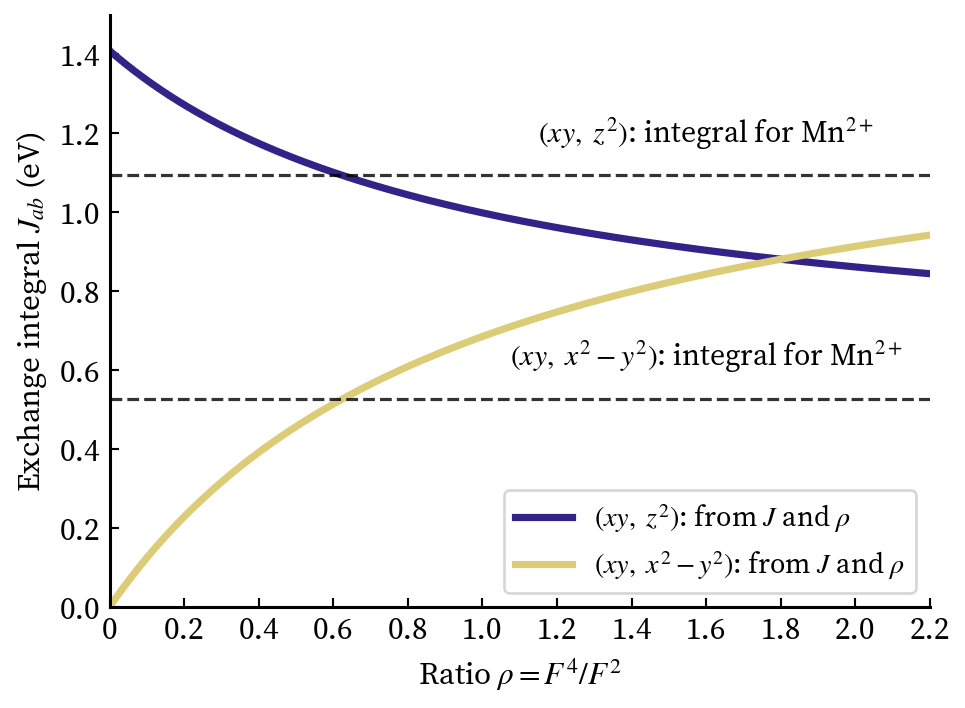

**The two dashed lines, at the left axis.** These are exchange integrals between real 3d orbitals of a free Mn²⁺ ion, from an unrestricted Hartree–Fock calculation and with the bare Coulomb interaction. Read the vertical distance between the lines and call it $g$. It will give an energy that is not drawn: the separation of the terms $^3F$ and $^3P$ for two d electrons of parallel spin, placed in these same orbitals. This is a model d² shell; the ion itself has five d electrons.

**The upper dashed line.** Two parallel electrons in real d orbitals $a$ and $b$ repel each other by $U_0-3J_{ab}$, where $U_0$ is the self-repulsion common to all five orbitals. The pair $(xy, z^2)$ combines $m=\pm2$ with $m=0$, so its total $M$ is $\pm2$. A P term has no such component. The pair is therefore pure $^3F$, and this line fixes the energy of that term:

$$E(F)=U_0-3J_{xy,z^2}.$$

**The lower dashed line.** The pair $(xy, x^2-y^2)$ is, up to a phase, the pair $m=2$, $m=-2$. With $M=0$ it can belong to both terms, and the Clebsch–Gordan coefficients give it $\tfrac15$ of $^3F$ and $\tfrac45$ of $^3P$. Its energy lies $3g$ above $E(F)$, which is only four fifths of the way to $^3P$. Hence

$$E(P)-E(F)=\tfrac54\cdot 3g=\tfrac{15}{4}\,g.$$

Put in your $g$: the result should be a little above 2 eV. A difference of two exchange integrals has become a term splitting nearly four times as large.

**Where each dashed line meets its own curve.** Go down to the horizontal axis from both meeting points. You arrive at the same $\rho$. Here $F^2$ and $F^4$ are the radial integrals for the quadrupole and hexadecapole parts of the repulsion, and the curves keep $J=(F^2+F^4)/14$ at the ion's value. One ratio thus accounts for both integrals, as it must when all five orbitals share one radial function and the interaction is isotropic. The distance between the curves can now replace $g$ at any other ratio.

**The yellow curve at $\rho=0$.** It starts from zero because the product of $xy$ and $x^2-y^2$ varies as $\sin4\varphi$ around the $z$ axis and is a pure hexadecapole. Without $F^4$ this pair has no exchange at all. The distance $g$ is then the full height of the blue curve, and the splitting would be a little over 5 eV.

**The vertical at $\rho=1.0$.** The bare Coulomb interaction cannot go beyond this line: its hexadecapole part is never stronger than its quadrupole part, so $F^4\le F^2$. Measure the distance between the curves here and multiply by $\tfrac{15}{4}$. About 1.2 eV remains. For this $J$, no shape of a shared radial function can bring the two terms closer together than that. Blue is still above yellow, so $^3F$ lies below $^3P$, the order that Hund's second rule gives for d².

**The crossing of the curves.** Here $g=0$ and the two terms coincide. A repulsion that acts only when two electrons touch has exactly this ratio, $\rho=\tfrac95$. Parallel electrons in an antisymmetric state are never at the same point, so such a repulsion gives both terms zero energy.

**The right edge, yellow above blue.** The sign of $g$ has changed, and with it the order of the terms: $^3P$ would now be the lower one. Hund's second rule for this shell thus depends on how the repulsion varies with distance, and an effective interaction with $\rho>\tfrac95$ would reverse it.